\section*{Rank deficiency of additive tool and product offsets}

When every run measures the sum of a tool offset and a product offset, the list of tool--product pairs that were run decides which combinations of offsets a run-to-run controller can estimate. We derive the rank of the observation matrix, identify the estimable combinations, and find what is gained by running a pair that links two separate groups of tools.

\subsection*{1. Premises}

There are $T$ tools, labelled $i$, and $P$ products, labelled $j$. Each chamber of a multi-chamber system counts as one tool. Run $k$, with $k=1,\dots,N$, processes product $j(k)$ on tool $i(k)$. We take three premises.

\begin{enumerate}
\item The measured deviation from target is
\begin{equation}
d_k = g\,u_k + a_{i(k)} + b_{j(k)} + e_k ,
\label{eq:plant}
\end{equation}
where $u_k$ is the recipe adjustment, $g$ a known nonzero gain, $a_i$ the tool offset, $b_j$ the product offset and $e_k$ a random error.
\item The offsets are unknown real constants. They are unconstrained, and the runs are the sole source of information about them.
\item The schedule of pairs is fixed in advance. The errors have zero mean and a common variance $\sigma^2$, and are mutually uncorrelated.
\end{enumerate}

The controller knows its own adjustment, so it can form the observation
\begin{equation}
y_k = d_k - g\,u_k = a_{i(k)} + b_{j(k)} + e_k .
\label{eq:obs}
\end{equation}
To put the expected result of product $j$ on tool $i$ on target, it must apply
\begin{equation}
u = -\frac{\mu_{ij}}{g}, \qquad \mu_{ij} = a_i + b_j .
\label{eq:control}
\end{equation}
The pair sums $\mu_{ij}$ are therefore the quantities that control requires.

\subsection*{2. The observation matrix and its graph}

Collect the offsets in the column vector $\mathbf{x}=(a_1,\dots,a_T,b_1,\dots,b_P)^{\top}$. Let $\mathbf{t}_i$ and $\mathbf{p}_j$ be the unit vectors that pick out $a_i$ and $b_j$. Stacking Eq.~\eqref{eq:obs} for all runs gives
\begin{equation}
\mathbf{y} = H\mathbf{x} + \mathbf{e}, \qquad
\text{row } k \text{ of } H = \bigl(\mathbf{t}_{i(k)} + \mathbf{p}_{j(k)}\bigr)^{\top}.
\label{eq:matrix}
\end{equation}
The observation matrix $H$ has $N$ rows and $T+P$ columns. Each row contains a one in a tool column, a one in a product column, and zeros elsewhere.

Now form a graph with one vertex for each tool and one for each product. Join tool $i$ to product $j$ by an edge if that pair has been run at least once. The graph is bipartite: every edge has a tool at one end and a product at the other. Two vertices belong to the same \emph{connected component} if a path of edges leads from one to the other. Let $c$ be the number of components. By convention, a tool or product with no runs is a component by itself and is counted in $c$.

\subsection*{3. Null space and rank}

The null space of $H$ consists of the changes of the offsets that alter no observation. We find it in three steps.

\paragraph{Step 1: one condition per edge.}
Let $\mathbf{z}$ be a change with tool entries $\Delta a_i$ and product entries $\Delta b_j$. By Eq.~\eqref{eq:matrix}, $H\mathbf{z}=\mathbf{0}$ means
\begin{equation}
\Delta a_i + \Delta b_j = 0 \quad \text{for every edge } (i,j).
\label{eq:edge}
\end{equation}
Repeating a pair repeats its condition, so the null space depends on which pairs were run and not on how often.

\paragraph{Step 2: propagation along paths.}
Take a component that contains an edge, choose one of its tools, and call that tool's change $s$. By Eq.~\eqref{eq:edge}, every product run on this tool changes by $-s$. Every other tool that ran one of those products must then change by $+s$. A path alternates between tools and products, and each vertex of the component is reached by some path. Hence all tools of the component change by $s$ and all its products by $-s$. An isolated vertex is subject to no condition; we write its change as $s$ for a tool and $-s$ for a product, so it follows the same pattern.

For each component $C_r$, $r=1,\dots,c$, define
\begin{equation}
\mathbf{v}_r = \sum_{\text{tools } i \in C_r} \mathbf{t}_i \; - \sum_{\text{products } j \in C_r} \mathbf{p}_j .
\label{eq:null}
\end{equation}
We have shown that every null vector has the form $\sum_r s_r\mathbf{v}_r$.

\paragraph{Step 3: counting.}
Conversely, each $\mathbf{v}_r$ satisfies Eq.~\eqref{eq:edge}: an edge inside $C_r$ gives $1-1=0$, an edge in another component gives $0+0=0$, and no edge joins different components. The $\mathbf{v}_r$ are nonzero and occupy disjoint sets of entries, so they are orthogonal and linearly independent. They are thus a basis of the null space, whose dimension is $c$. The rank--nullity theorem states that rank and null-space dimension add up to the number of columns. Therefore
\begin{equation}
\boxed{\;\operatorname{rank} H = T + P - c\;}
\label{eq:rank}
\end{equation}
Since $c\ge 1$, no schedule gives $H$ full column rank.

Let $V$ be the matrix with columns $\mathbf{v}_1,\dots,\mathbf{v}_c$, so that $HV=0$. For any vector of shifts $\mathbf{s}$, the offsets $\mathbf{x}$ and $\mathbf{x}+V\mathbf{s}$ give the same observations when the errors are the same. Feedback does not separate the two cases. If they have produced the same record before run $k$, a controller acting on that record chooses the same $u_k$, and Eq.~\eqref{eq:plant} returns the same $d_k$. By induction the two records coincide.

\subsection*{4. Which combinations can be estimated}

Call a combination $\mathbf{q}^{\top}\mathbf{x}$ \emph{estimable} if some weighted sum $\mathbf{w}^{\top}\mathbf{y}$ has it as its expected value for every $\mathbf{x}$. The expected value is $\mathbf{w}^{\top}H\mathbf{x}$, so the requirement is $\mathbf{q}=H^{\top}\mathbf{w}$: the vector $\mathbf{q}$ must lie in the row space of $H$. The row space is the orthogonal complement of the null space, which gives
\begin{equation}
\mathbf{q}^{\top}\mathbf{x} \text{ is estimable} \iff V^{\top}\mathbf{q}=\mathbf{0}.
\label{eq:estimable}
\end{equation}
In words, within each component the tool coefficients and the product coefficients must have equal sums. Three cases follow.

\begin{itemize}
\item A single offset $a_i$ or $b_j$ is not estimable, because in its component one sum is 1 and the other is 0.
\item A difference of two tool offsets, or of two product offsets, is estimable if and only if both vertices lie in the same component, where their coefficients cancel.
\item A pair sum $\mu_{ij}$ is estimable if and only if tool $i$ and product $j$ lie in the same component. The pair itself need not have been run.
\end{itemize}

If tool $i$ lies in component $A$ and product $j$ in a different component $B$, the unobservable shifts change the pair sum according to
\begin{equation}
\mu_{ij} \;\longrightarrow\; \mu_{ij} + s_A - s_B .
\label{eq:cross}
\end{equation}
The record is then equally consistent with any value of the adjustment in Eq.~\eqref{eq:control}.

\subsection*{5. Least-squares estimates and their variance}

Let $n_{ij}$ be the number of runs of a pair and $\bar y_{ij}$ their mean observation. Setting the gradient of $\|\mathbf{y}-H\mathbf{x}\|^2$ to zero gives the normal equations $M\mathbf{x}=H^{\top}\mathbf{y}$, with sums over the edges
\begin{equation}
\begin{aligned}
M = H^{\top}H &= \sum_{(i,j)} n_{ij}\,(\mathbf{t}_i+\mathbf{p}_j)(\mathbf{t}_i+\mathbf{p}_j)^{\top},\\
H^{\top}\mathbf{y} &= \sum_{(i,j)} n_{ij}\,\bar y_{ij}\,(\mathbf{t}_i+\mathbf{p}_j).
\end{aligned}
\label{eq:normal}
\end{equation}
Because $\mathbf{z}^{\top}M\mathbf{z}=\|H\mathbf{z}\|^2$, the symmetric matrix $M$ has the same null space as $H$, and hence $c$ zero eigenvalues. To solve the equations, introduce
\begin{equation}
G = M + VV^{\top}.
\label{eq:G}
\end{equation}
The form $\mathbf{z}^{\top}G\mathbf{z}=\|H\mathbf{z}\|^2+\|V^{\top}\mathbf{z}\|^2$ vanishes when $\mathbf{z}$ is both in the null space and orthogonal to it, that is, when $\mathbf{z}=\mathbf{0}$. It is positive otherwise, so $G$ is invertible.

Suppose $G\mathbf{z}=\mathbf{f}$ with $V^{\top}\mathbf{f}=\mathbf{0}$. Multiplying by $V^{\top}$ and using $V^{\top}M=0$ gives $(V^{\top}V)V^{\top}\mathbf{z}=\mathbf{0}$. The matrix $V^{\top}V$ is diagonal, with the numbers of vertices in the components as its entries. Hence $V^{\top}\mathbf{z}=\mathbf{0}$, and consequently $M\mathbf{z}=\mathbf{f}$.

The vector $\mathbf{f}=H^{\top}\mathbf{y}$ meets this condition, since $HV=0$. Thus
\begin{equation}
\hat{\mathbf{x}} = G^{-1}H^{\top}\mathbf{y}
\label{eq:fit}
\end{equation}
solves the normal equations, and the full set of solutions is $\hat{\mathbf{x}}+V\mathbf{s}$. Being orthogonal to the null space, $\hat{\mathbf{x}}$ is the solution of minimum norm. Another convention chooses the $c$ shifts to set one reference offset in each component to zero. By Eq.~\eqref{eq:estimable}, all solutions agree on every estimable combination.

For an estimable $\mathbf{q}$, the same argument shows that $\mathbf{z}=G^{-1}\mathbf{q}$ obeys $M\mathbf{z}=\mathbf{q}$. Since $G$ is symmetric, $\mathbf{q}^{\top}\hat{\mathbf{x}}=(H\mathbf{z})^{\top}\mathbf{y}$. Its expected value is $\mathbf{z}^{\top}M\mathbf{x}=\mathbf{q}^{\top}\mathbf{x}$, and premise 3 gives its variance:
\begin{equation}
\operatorname{Var}(\mathbf{q}^{\top}\hat{\mathbf{x}}) = \sigma^2\,\mathbf{z}^{\top}M\mathbf{z} = \sigma^2\,\mathbf{q}^{\top}G^{-1}\mathbf{q}.
\label{eq:var}
\end{equation}

Consider a component with $I$ tools and $J$ products in which every pair has been run $n$ times. For two distinct tools in it, put $\mathbf{q}=\mathbf{t}_i-\mathbf{t}_{i'}$. In Eq.~\eqref{eq:normal} the product vectors cancel, leaving $M\mathbf{q}=nJ\mathbf{q}$. As $V^{\top}\mathbf{q}=\mathbf{0}$, we also have $G\mathbf{q}=nJ\mathbf{q}$. With $\mathbf{q}^{\top}\mathbf{q}=2$, and the same reasoning for two products,
\begin{equation}
\operatorname{Var}(\hat a_i-\hat a_{i'}) = \frac{2\sigma^2}{nJ}, \qquad
\operatorname{Var}(\hat b_j-\hat b_{j'}) = \frac{2\sigma^2}{nI}.
\label{eq:block}
\end{equation}

\subsection*{6. Bridging two components}

A new run inside a component leaves $c$, and therefore the rank, unchanged. A run whose tool and product lie in different components merges them and raises the rank by one. Call such a pair a \emph{bridge}. It follows that $c-1$ bridges are necessary and sufficient to reach the largest possible rank, $T+P-1$, at which all $TP$ pair sums are estimable.

Take two components, $A$ and $B$. Add $m$ runs on a tool $i_0$ in $A$ with a product $j_0$ in $B$, and let their mean observation be $\bar y_0$. These runs add $m(\bar y_0-a_{i_0}-b_{j_0})^2$, plus a constant, to the sum of squares. The old part of the sum is minimised by $\hat{\mathbf{x}}+s_A\mathbf{v}_A+s_B\mathbf{v}_B$ for any shifts, where hats continue to denote the fit before bridging. By Eq.~\eqref{eq:cross}, the new term vanishes when
\begin{equation}
s_A-s_B = \delta = \bar y_0-\hat a_{i_0}-\hat b_{j_0}.
\label{eq:delta}
\end{equation}
This choice minimises both parts at once, so it is the new least-squares fit. For any tool $i$ in $A$ and product $j$ in $B$, the new estimate of the pair sum is
\begin{equation}
\tilde\mu_{ij} = \hat a_i+\hat b_j+\delta
= (\hat a_i-\hat a_{i_0}) + \bar y_0 + (\hat b_j-\hat b_{j_0}).
\label{eq:bridge}
\end{equation}
The matrix $G$ has no entries linking different components, so the estimates for each component are built from that component's runs. The three terms on the right thus use disjoint sets of runs and are uncorrelated:
\begin{equation}
\operatorname{Var}(\tilde\mu_{ij}) = \operatorname{Var}(\hat a_i-\hat a_{i_0}) + \frac{\sigma^2}{m} + \operatorname{Var}(\hat b_j-\hat b_{j_0}).
\label{eq:bridgevar}
\end{equation}
The first bridge run raises the rank, and repeats of it reduce the variance. Further production inside $A$ and $B$ cannot bring this variance below $\sigma^2/m$.

\subsection*{7. Illustration: an etch bay with two dedicated groups}

A model etch bay has five chambers and four products. Group $A$, chambers 1 and 2, is dedicated to products 1 and 2. Group $B$, chambers 3 to 5, is dedicated to products 3 and 4. Each permitted pair is run $n=4$ times. The output is etch depth and the adjustment is etch time. We assume a gain $g=2$~nm/s and an error standard deviation $\sigma=0.8$~nm. The made-up mean observations $\bar y_{ij}$, in nm, are as follows; a dash marks a pair that was not run.

\begin{center}
\begin{tabular}{ccccc}
\hline
Chamber & Product 1 & Product 2 & Product 3 & Product 4 \\
\hline
1 & $3.1$ & $0.9$ & -- & -- \\
2 & $1.9$ & $0.1$ & -- & -- \\
3 & -- & -- & $-1.0$ & $2.2$ \\
4 & -- & -- & $-2.1$ & $0.7$ \\
5 & -- & -- & $0.1$ & $3.1$ \\
\hline
\end{tabular}
\end{center}

There are 40 runs and nine unknown offsets. The graph has $c=2$, so Eq.~\eqref{eq:rank} gives rank 7. Diagonalising $M$ confirms this: two eigenvalues are zero, and the others lie between 8 and 20.

The next table lists two least-squares solutions, in nm. The first is Eq.~\eqref{eq:fit}. The second takes chambers 1 and 3 as references, with $s_A=-\hat a_1$ and $s_B=-\hat a_3$.

\begin{center}
\begin{tabular}{crr}
\hline
Quantity & Minimum norm & Reference chambers \\
\hline
$a_1$ & $1.25$ & $0$ \\
$a_2$ & $0.25$ & $-1.00$ \\
$a_3$ & $0.30$ & $0$ \\
$a_4$ & $-1.00$ & $-1.30$ \\
$a_5$ & $1.30$ & $1.00$ \\
$b_1$ & $1.75$ & $3.00$ \\
$b_2$ & $-0.25$ & $1.00$ \\
$b_3$ & $-1.20$ & $-0.90$ \\
$b_4$ & $1.80$ & $2.10$ \\
\hline
$a_2-a_1$ & $-1.00$ & $-1.00$ \\
$b_4-b_3$ & $3.00$ & $3.00$ \\
$a_2+b_4$ & $2.05$ & $1.10$ \\
\hline
\end{tabular}
\end{center}

Both solutions fit the data equally well and agree on the differences within each group. They disagree on $a_2+b_4$, the sum needed to move product 4 to chamber 2. Each of those two values reflects the convention chosen.

Now run product 3 on chamber 1 a total of $m=2$ times, with a made-up mean observation $\bar y_0=4.0$~nm. The graph becomes connected and the rank rises to 8. Equation~\eqref{eq:delta} gives $\delta=3.95$~nm, the amount by which the minimum-norm value of $a_2+b_4$ must be corrected. From Eq.~\eqref{eq:bridge},
\begin{equation}
\tilde\mu_{24} = (\hat a_2-\hat a_1)+\bar y_0+(\hat b_4-\hat b_3) = 6.00\ \text{nm}.
\end{equation}
Group $A$ has $J=2$ products and group $B$ has $I=3$ chambers, so Eqs.~\eqref{eq:block} and~\eqref{eq:bridgevar} give the standard deviation of this estimate:
\begin{equation}
\sqrt{\operatorname{Var}(\tilde\mu_{24})} = \sigma\sqrt{\frac{1}{n}+\frac{1}{m}+\frac{2}{3n}} = 0.77\ \text{nm}.
\end{equation}
By Eq.~\eqref{eq:control}, the model bay should start product 4 on chamber 2, a pair it has never run, with an etch-time adjustment of $-3.00$~s, estimated with a standard deviation of $0.38$~s.

The standard deviation of $\tilde\mu_{24}$ is plotted against the number of bridge runs $m$ for $n=1$, $4$ and $16$ runs of each permitted pair, with $\sigma=0.8$~nm held fixed. Repeating the bridge helps at first, but each curve levels off toward a limit set by the uncertainty of the differences within the groups, $0.52$~nm for the model bay. More production inside the groups lowers this limit, yet no curve falls below the bound $\sigma/\sqrt{m}$.

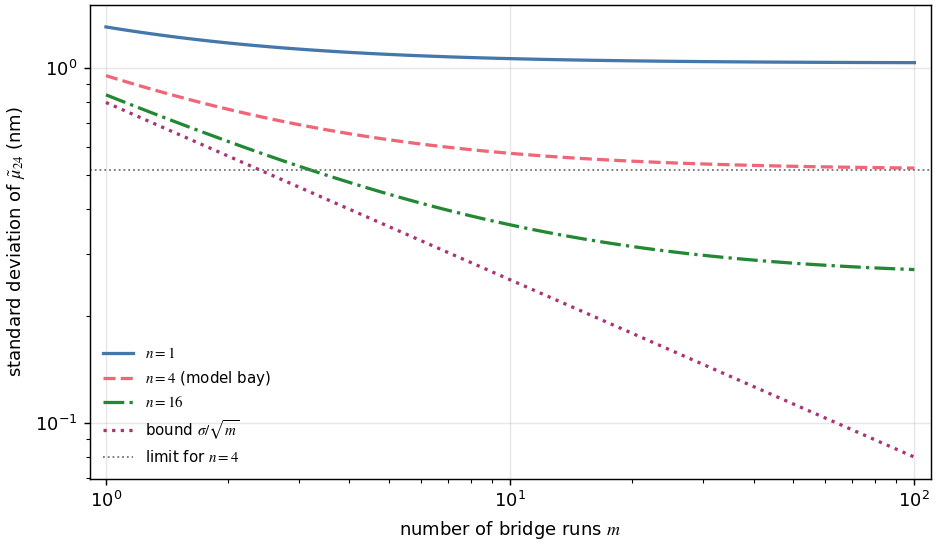

